# Susceptor tilt and precursor depletion: GeCl4 in H2

## Setting and conventions

- Small horizontal tube at 800 °C and 1 atm, modelled as a flat channel of constant width. $x$ runs downstream from the leading edge of the susceptor.
- Gap between level ceiling and susceptor: $H(x)$, with $H(0)=H_0=$ 20 mm. Horizontal susceptor length: $L=$ 60 mm.
- Tilt angle $\theta>0$: the gap narrows downstream, $H=H_0-x\tan\theta$.
- $U$ is the gas velocity at reactor temperature and pressure; at the inlet $U_0=$ 30 cm/s. The flow per unit width is $Q=UH$.
- $D$ is the diffusivity of GeCl4 in H2, with the assumed value 3 cm²/s at these conditions. The results below are therefore the model's.
- $C(x)$ is the mean GeCl4 concentration over the gap, with $C(0)=C_0$.
- $J$ is the GeCl4 flux to the susceptor per unit width and unit horizontal length. Each molecule that arrives leaves one Ge atom in the film. On a plane susceptor, thickness ratios equal ratios of $J$.

Premises: dilute ideal gas, uniform temperature and pressure, velocity uniform over the gap height, no streamwise diffusion, no thermal diffusion, no side-wall effects. The ceiling takes up nothing. Growth is transport-limited, so the concentration at the susceptor is zero.

The local flux law is

$$J=\frac{aDC}{H},\qquad a=\frac{\pi^2}{4}.$$

The value of $a$ is derived in step 1 of the mended derivation.

## Wrong attempt

**This attempt is wrong, and so is its answer.** Task: the tilt is set for uniform growth at the flow above. The total flow is then halved at the same temperature, pressure and $C_0$. Find the thickness at the downstream end if the film is 500 nm thick at the leading edge.

- **W1.** At the original flow $Q_1$, the balance is $Q_1\,dC/dx=-aDC/H$.
- **W2.** Uniform $J$ needs $C/C_0=H/H_0$. Hence $\tan\theta_1=aD/Q_1=$ 0.123, or $\theta_1=$ 7.03 °.
- **W3.** Halving the flow does not move the susceptor, so $H(x)$ is unchanged.
- **W4.** The same gap still gives $C/C_0=H/H_0$.
- **W5.** Therefore $J(L)/J(0)=1$, and the film is 500 nm thick at both ends. **(Wrong answer.)**

## Symptom

Count the GeCl4 at the halved flow $Q_2=Q_1/2$, as a fraction of the inflow $Q_2C_0$.

- Deposited, according to W5: $J(0)L/(Q_2C_0)=aDL/(Q_2H_0)=$ 0.740.
- Lost by the gas, according to W4: $1-C(L)/C_0=1-H(L)/H_0=$ 0.370.

The film would receive twice what the gas gives up. The attempt violates conservation of GeCl4.

## Faulty line

**W4.** The relation $C/C_0=H/H_0$ is not a property of the gap alone. It solves the balance when $\tan\theta=aD/Q$. W2 met this condition with $Q_1$; W4 uses the result with $Q_2$.

## Mended derivation

**1. Flux law in a narrowing gap.** Let $z$ be the depth below the ceiling and $\eta=z/H(x)$. With $u=Q/H$, continuity gives the downward velocity $v=u\eta H'$. The convective terms then combine into a derivative at fixed $\eta$:

$$\frac{Q}{H}\left(\frac{\partial c}{\partial x}\right)_{\eta}=\frac{D}{H^2}\frac{\partial^2c}{\partial\eta^2}.$$

Take the gas to enter in the lowest mode, $c=g(x)\cos(\pi\eta/2)$. This has zero slope at the ceiling and vanishes at the susceptor. Its mean is $C=2g/\pi$, and the flux to the susceptor is

$$J=\frac{\pi Dg}{2H}=\frac{\pi^2}{4}\frac{DC}{H}.$$

So $a=\pi^2/4$, independent of $x$, $Q$ and the tilt.

**2. Balance at any flow.** Since $Q$ is conserved,

$$Q\frac{dC}{dx}=-\frac{aDC}{H}.$$

**3. Tilt for uniform growth.** Uniform $J$ means $C=C_0H/H_0$. Insert this into the balance:

$$\frac{QC_0}{H_0}\frac{dH}{dx}=-\frac{aDC_0}{H_0}.$$

Hence

$$H(x)=H_0-\frac{aD}{Q}x,\qquad \boxed{\tan\theta=\frac{aD}{Q}=\frac{aD}{U_0H_0}}$$

The gap must stay open at $x=L$, which requires $Q>aDL/H_0$.

**4. Growth at a tilt set for other conditions.** Keep $\tan\theta_1=aD_1/Q_1$ and run at $D/Q$. Define

$$r=\frac{D/Q}{D_1/Q_1}.$$

With $H=H_0-x\tan\theta_1$, the balance becomes

$$\frac{d\ln C}{dx}=-\frac{r\tan\theta_1}{H}=r\,\frac{d\ln H}{dx}.$$

Integrate from the leading edge and divide by $H$:

$$\frac{C}{C_0}=\left(\frac{H}{H_0}\right)^{r},\qquad \boxed{\frac{J(x)}{J(0)}=\left(\frac{H(x)}{H_0}\right)^{r-1}}$$

Growth is uniform for $r=1$. It falls downstream for $r>1$ and rises for $r<1$.

Step 4 is plotted here as $J(x)/J(0)$ along the susceptor for three flows, with $D=D_1$, $H_0=$ 20 mm and the tilt held at $\theta_1=$ 7.03 °. At the downstream end the ratio has fallen to 0.630 for the halved flow and risen to 1.26 for the doubled flow.

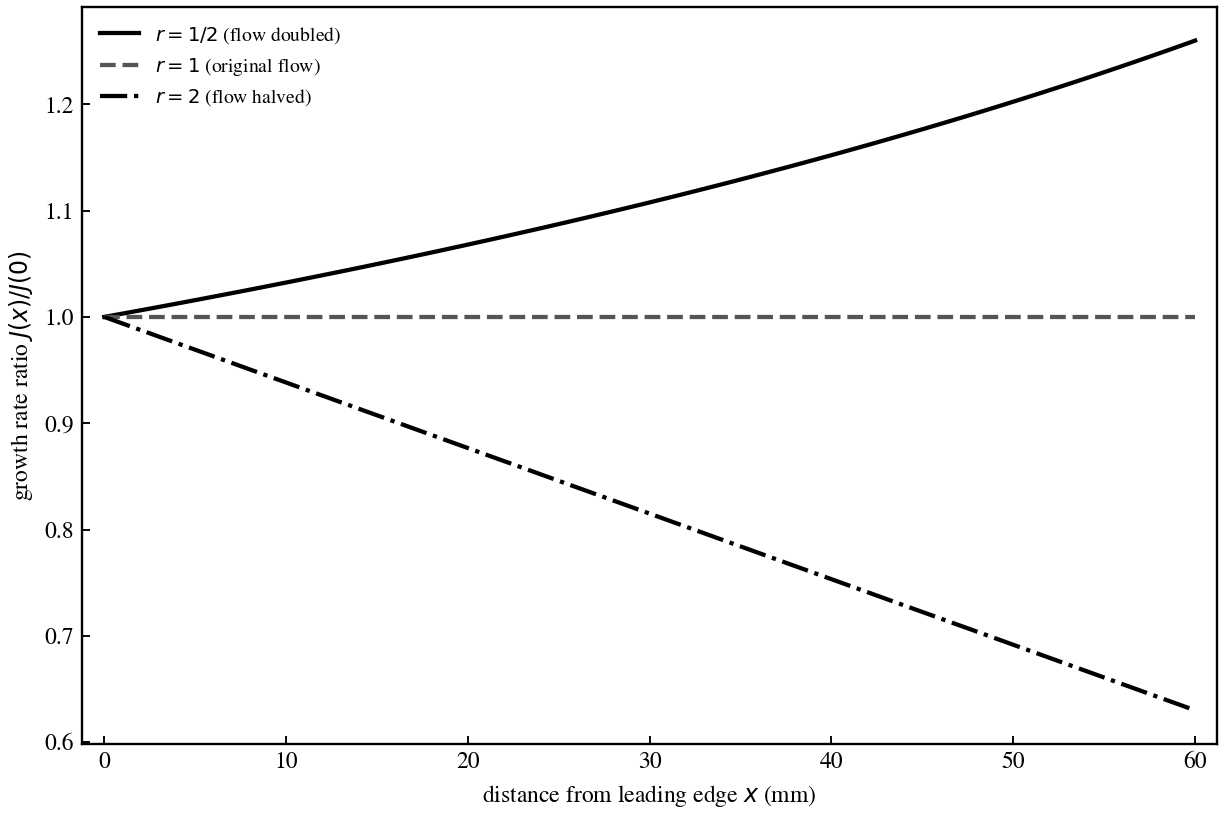

**5. What changes $D/Q$.** Let $F$ be the total molar flow per unit width. The ideal gas law gives $Q=FR_gT/p$, where $R_g$ is the gas constant. In a dilute gas at fixed temperature, $D\propto1/p$, so $pD$ is constant. Therefore

$$\tan\theta=\frac{a\,(pD)}{R_gTF}.$$

- At fixed temperature, the required $\tan\theta$ varies as $1/F$.
- A pressure change at fixed $F$ scales $D$ and $Q$ alike; the tilt stays right.
- A pressure change at fixed $U_0$ leaves $Q$ alone and changes $D$; the tilt must be reset.

## Size of the error

The original molar flow is $F_1=$ 0.0681 mol/(m s). The tilt set for it narrows the gap to $H(L)=$ 12.6 mm.

At half the flow, $r=2$, so

$$\frac{J(L)}{J(0)}=\frac{H(L)}{H_0}.$$

This ratio is 0.630. The film that is 500 nm thick at the leading edge is 315 nm thick at the downstream end, not 500 nm. The thickness falls by 37.0 % along the susceptor.

The GeCl4 count now closes: the gas loses the fraction $1-(H(L)/H_0)^2=$ 0.603 of its inflow, and the integral of $J$ over the susceptor gives the same fraction.

To restore uniform growth at half the flow, set $\tan\theta=$ 0.247, or $\theta=$ 13.9 °. The gap at the downstream end is then 5.20 mm.

| Change from the original run | $D/D_1$ | $Q/Q_1$ | $r$ | Required $\theta$ (°) | $J(L)/J(0)$ at old tilt |
|---|---|---|---|---|---|
| none | 1 | 1 | 1 | 7.03 | 1 |
| $F$ halved, $p$ fixed | 1 | 1/2 | 2 | 13.9 | 0.630 |
| $F$ doubled, $p$ fixed | 1 | 2 | 1/2 | 3.53 | 1.26 |
| $p$ halved, $U_0$ fixed | 2 | 1 | 2 | 13.9 | 0.630 |
| $p$ halved, $F$ fixed | 2 | 2 | 1 | 7.03 | 1 |

**Rule:** before reusing a tilt, compute $r$. If $r\neq1$, reset $\tan\theta$ to $r\tan\theta_1$, provided the gap stays open over the full length.